# Process window loss from mask linewidth error

## 1. Premises and conventions

**Coordinates.** $E$ is the exposure dose and $z$ the defocus, measured from best focus. Logarithmic dose: $u=\ln(E/E_0)$. The dose $E_0$ prints the target linewidth $w_0$ at $z=0$ from an error-free mask.

**Mask error.** A mask linewidth error $\Delta$, measured on the mask, corresponds at wafer scale to

$$\delta=\frac{\Delta}{N},$$

where $N$ is the reduction factor of the projection optics.

**P1. Linewidth without mask error.** Over the doses and defocus values considered,

$$w(u,z,0)=w_0+au+bz^2 ,\qquad a\neq0,\quad b\neq0 .$$

Here $a$ is a length and $b$ an inverse length. Either may have either sign. Write $A=|a|$ and $B=|b|$.

**P2. Constant MEEF.** The mask error enhancement factor is

$$M=\frac{\partial w}{\partial\delta}>0 ,$$

with one value for all $u$, $z$ and $\delta$ considered.

**P3. Mask range.** All lines have the same target $w_0$ and share the dose and defocus of the exposure. Their mask errors may take any value in $-m\le\delta\le m$.

**P4. Tolerance.** Every line must satisfy $|w-w_0|\le D$, with $0<D<w_0$. The mask range obeys $Mm<D$.

**Windows.** The *common window* is the set of points $(u,z)$ at which P4 holds for every $\delta$ allowed by P3. A *rectangular window* is a rectangle inside it, of logarithmic dose width $L$ and focus width $F$. The dose and the defocus may then vary independently over the full rectangle. $L$ is the logarithmic exposure latitude and $F$ the total depth of focus (DOF).

## 2. Linewidth with mask error

Integrate P2 from $0$ to $\delta$ at fixed $u$ and $z$. Since $M$ is constant,

$$w(u,z,\delta)-w(u,z,0)=\int_0^\delta M\,d\delta'=M\delta .$$

With P1,

$$w-w_0=X+M\delta,\qquad X=au+bz^2. \tag{1}$$

**One common error costs no window size.** Suppose that all lines have the same error $\delta$. Rewrite (1) as

$$w-w_0=a\left(u+\frac{M\delta}{a}\right)+bz^2 .$$

The window is the error-free one, displaced by $-M\delta/a$ along $u$. A change of dose restores the centring, and $L$ and $F$ keep their values.

**The spread costs window size.** Lines with different $\delta$ have differently displaced windows. One exposure has one dose, so the usable region is the intersection of these windows.

If the errors cover $[\delta_1,\delta_2]$, set

$$\bar\delta=\frac{\delta_1+\delta_2}{2},\qquad m=\frac{\delta_2-\delta_1}{2}.$$

The dose shift $-M\bar\delta/a$ compensates the mean. What remains is the symmetric range of P3.

## 3. The remaining tolerance

At a fixed point $(u,z)$, P4 must hold for all $|\delta|\le m$:

$$-D\le X+M\delta\le D .$$

Since $M>0$, the upper limit is tightest at $\delta=+m$ and the lower limit at $\delta=-m$. These two cases give

$$X\le D-Mm,\qquad X\ge -(D-Mm).$$

Conversely, if both hold, then $|X+M\delta|\le|X|+Mm\le D$ for every allowed $\delta$. The common window is therefore exactly

$$|au+bz^2|\le D',\qquad D'=D-Mm. \tag{2}$$

Define the tolerance ratio

$$r=\frac{D'}{D}=1-\frac{Mm}{D},\qquad 0<r\le1. \tag{3}$$

The mask range acts on the common window as a reduction of the tolerance from $D$ to $rD$.

## 4. Condition for a rectangular window

Take a dose interval of width $L$ centred on $u_c$ and a focus interval of width $F$ centred on $z_c$. Let $S$ be the difference between the largest and the smallest value of $z^2$ on the focus interval.

**Range of $X$.** The term $au$ covers an interval of length $AL$. The term $bz^2$ covers one of length $BS$. Because $u$ and $z$ vary independently, $X$ covers an interval of length

$$AL+BS .$$

Changing $u_c$ moves this interval without changing its length. It can be placed inside $[-D',D']$ if and only if

$$AL+BS\le2D'. \tag{4}$$

**Best focus centre.** For a given $F>0$, find the smallest $S$.

- If the interval contains $z=0$, the smallest $z^2$ is zero. At least one end has $|z|\ge F/2$, so $S\ge F^2/4$. Equality holds for $z_c=0$.
- If the interval excludes $z=0$, its ends have magnitudes $p$ and $p+F$ with $p>0$. Then $S=(p+F)^2-p^2=F(F+2p)>F^2/4$.

Thus $z_c=0$ is the best centre, and (4) becomes

$$\boxed{AL+\frac{BF^2}{4}\le2D'=2(D-Mm)} \tag{5}$$

**Best dose centre.** For $z_c=0$, the term $bz^2$ runs between $0$ and $bF^2/4$, with midpoint $bF^2/8$. The range of $X$ is centred on zero when $au_c+bF^2/8=0$, hence

$$u_c=-\frac{bF^2}{8a}. \tag{6}$$

This choice realises every pair $(L,F)$ allowed by (5).

## 5. Maximum latitude and maximum DOF

**Latitude.** At best focus, $F=0$. Equality in (5) gives

$$L_{\max}=\frac{2D'}{A}=\frac{2(D-Mm)}{A}. \tag{7}$$

**DOF.** At zero latitude, $L=0$. Equality in (5) gives

$$F_{\max}=\sqrt{\frac{8D'}{B}}=\sqrt{\frac{8(D-Mm)}{B}}. \tag{8}$$

Mark the values for $m=0$ by a superscript $0$. Division gives

$$\boxed{\frac{L_{\max}}{L_{\max}^{0}}=r,\qquad \frac{F_{\max}}{F_{\max}^{0}}=\sqrt r} \tag{9}$$

The first power appears because $X$ is linear in $u$. The square root appears because $X$ is quadratic in $z$.

**DOF at the dose $E_0$.** Equation (8) uses the optimum dose (6). If the dose is held at $E_0$, then $u=0$ and (2) requires $Bz^2\le D'$. The total DOF is $2\sqrt{D'/B}=F_{\max}/\sqrt2$. It is smaller than (8), but it too scales as $\sqrt r$.

## 6. Latitude as a dose fraction

Let $E_-$ and $E_+$ be the ends of the dose interval, so that $E_+/E_-=e^L$. Define the fractional latitude relative to the geometric centre:

$$P=\frac{E_+-E_-}{\sqrt{E_+E_-}}=e^{L/2}-e^{-L/2}=2\sinh\frac L2. \tag{10}$$

At best focus the geometric centre is $E_0$. Put $x=L_{\max}^0/2=D/A$. Then

$$\frac{P_{\max}}{P_{\max}^0}=\frac{\sinh(rx)}{\sinh x}. \tag{11}$$

For $0<r<1$ and $t>0$, $\cosh(rt)<\cosh t$. Therefore

$$\sinh(rx)=\int_0^x r\cosh(rt)\,dt<r\int_0^x\cosh t\,dt=r\sinh x .$$

The fractional latitude falls by a factor smaller than $r$. The factor tends to $r$ as $x\to0$. The equality in (9) belongs to the logarithmic latitude.

## 7. Loss inside the window

**Latitude at a required DOF.** Solve the equality in (5) for $L$:

$$L(F)=\frac{1}{A}\left(2(D-Mm)-\frac{BF^2}{4}\right). \tag{12}$$

At fixed $F$, the mask range removes the same amount $2(D-D')/A$ from $L$, whatever $F$ is, as long as $L(F)$ remains nonnegative.

**DOF at a required latitude.** Solve the same equality for $F$:

$$F(L)=2\sqrt{\frac{2(D-Mm)-AL}{B}},\qquad 0\le L\le L_{\max}. \tag{13}$$

Let $\ell=L/L_{\max}^0$ be the required fraction of the error-free maximum latitude. Since $AL=2D\ell$,

$$\frac{F(L)}{F^0(L)}=\sqrt{\frac{r-\ell}{1-\ell}},\qquad 0\le\ell\le r,\quad \ell<1. \tag{14}$$

To compare this with $\sqrt r$, subtract:

$$r-\frac{r-\ell}{1-\ell}=\frac{\ell(1-r)}{1-\ell}\ge0 .$$

For $\ell>0$ and $r<1$ the difference is positive. A nonzero latitude requirement therefore makes the relative DOF loss greater than (9) gives.

**Largest rectangle.** By (12), the area in the $(u,z)$ plane is

$$LF=\frac1A\left(2D'F-\frac{BF^3}{4}\right).$$

Its derivative with respect to $F$ vanishes at

$$F_*^2=\frac{8D'}{3B},\qquad F_*=\frac{F_{\max}}{\sqrt3}.$$

The second derivative, $-\frac{3}{2}\,BF/A$, is negative for $F>0$, so this is the maximum. Insertion into (12) gives $L_*=\frac{2}{3}\,L_{\max}$. Hence

$$(LF)_{\max}=\frac{2}{3\sqrt3}\,L_{\max}F_{\max}\propto r^{3/2}. \tag{15}$$

**Mask budget.** Rearrange (5):

$$\frac{AL}{2}+\frac{BF^2}{8}+Mm\le D .$$

Dose range, focus range and mask range draw on one linewidth budget of half-width $D$. For required $L$ and $F$, the largest permitted mask half-range at wafer scale is

$$m_{\lim}=\frac{D-AL/2-BF^2/8}{M}, \tag{16}$$

provided the numerator is nonnegative. On the mask itself the limit is $Nm_{\lim}$.

## 8. Illustration: EUV lines of 18 nm

**Inputs.** The target is $w_0=$ 18 nm and the MEEF is $M=$ 1.5. The remaining parameters define a model process:

- assumed tolerance $D=$ 1.8 nm;
- assumed reduction factor $N=$ 4;
- assumed mask error half-range on the mask, 1.2 nm;
- assumed dose coefficient $a=$ −18 nm;
- assumed focus coefficient $b=$ −0.001 $\mathrm{nm^{-1}}$.

**Tolerance.** At wafer scale, $m=$ 0.300 nm. The mask range consumes $Mm=$ 0.450 nm, leaving $D'=$ 1.35 nm. By (3), $r=$ 0.750.

**Requirement.** Let the assumed required logarithmic latitude be $L=$ 0.1. Equations (7), (8), (13) and (15) give:

| Quantity | Without mask error | With mask range | Ratio |
|---|---:|---:|---:|
| Maximum logarithmic latitude | 0.200 | 0.150 | 0.750 |
| Maximum DOF / nm | 120 | 104 | 0.866 |
| DOF at the required latitude / nm | 84.9 | 60 | 0.707 |
| Largest rectangle area / nm | 9.24 | 6 | 0.650 |

The area has the unit of length because $u$ is dimensionless.

The ratio of each window measure to its value without mask error is plotted against the mask error half-range on the mask, with $M=$ 1.5, $D=$ 1.8 nm, $N=$ 4, $a=$ −18 nm and the required latitude $L=$ 0.1 held fixed. The maximum DOF falls most slowly. The DOF at the required latitude drops ever more steeply and vanishes at a half-range of 2.40 nm, where the maximum latitude has shrunk to the required one.

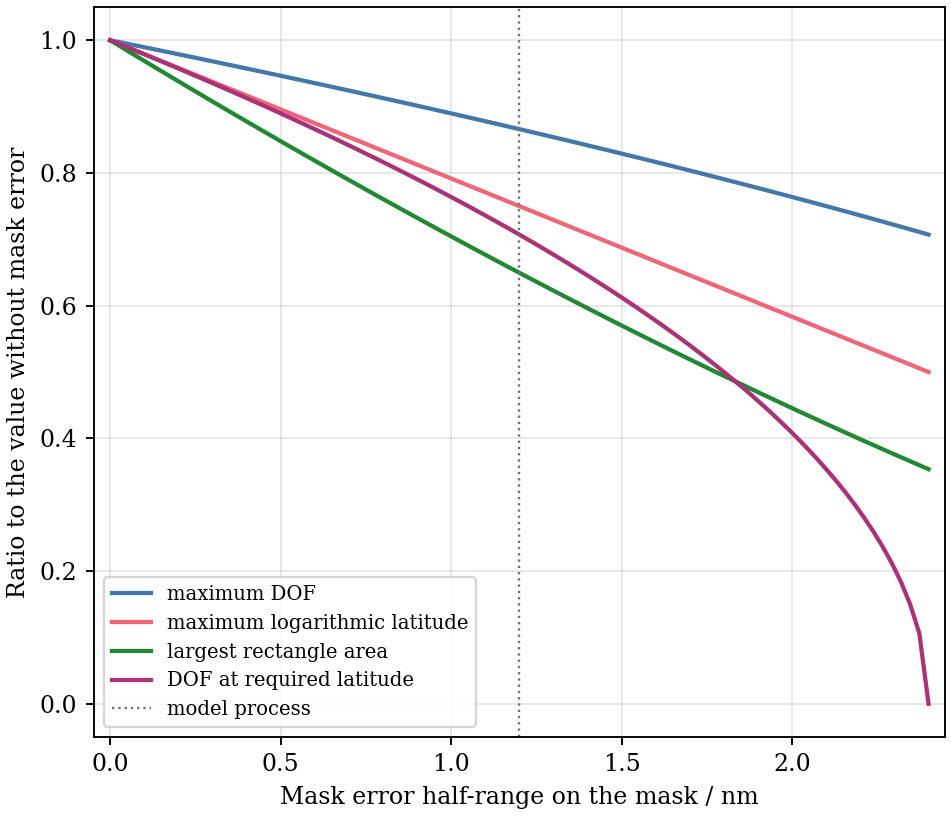

The maximum fractional latitude (10) falls from 20.03 % to 15.01 %. Its ratio is 0.7495, below $r$ as derived in section 6.

**Check at the window limits.** For the required latitude with the mask range present, (6) puts the geometric centre of the dose interval at 0.975 $E_0$. The interval runs from 0.928 $E_0$ to 1.03 $E_0$. Since $a<0$ and $b<0$, the two extreme linewidths are:

- lowest dose, $z=0$, $\delta=+m$: $w=$ 19.8 nm, which equals $w_0+D$;
- highest dose, $|z|=F/2$, $\delta=-m$: $w=$ 16.2 nm, which equals $w_0-D$.

Both tolerance limits are reached together, so the rectangle uses the full budget.

**Mask limit.** Keep the required latitude and assume a required DOF of 50 nm. Equation (16) permits $m_{\lim}=$ 0.392 nm at wafer scale, or 1.57 nm on the mask. The mask half-range of the model process lies within this limit.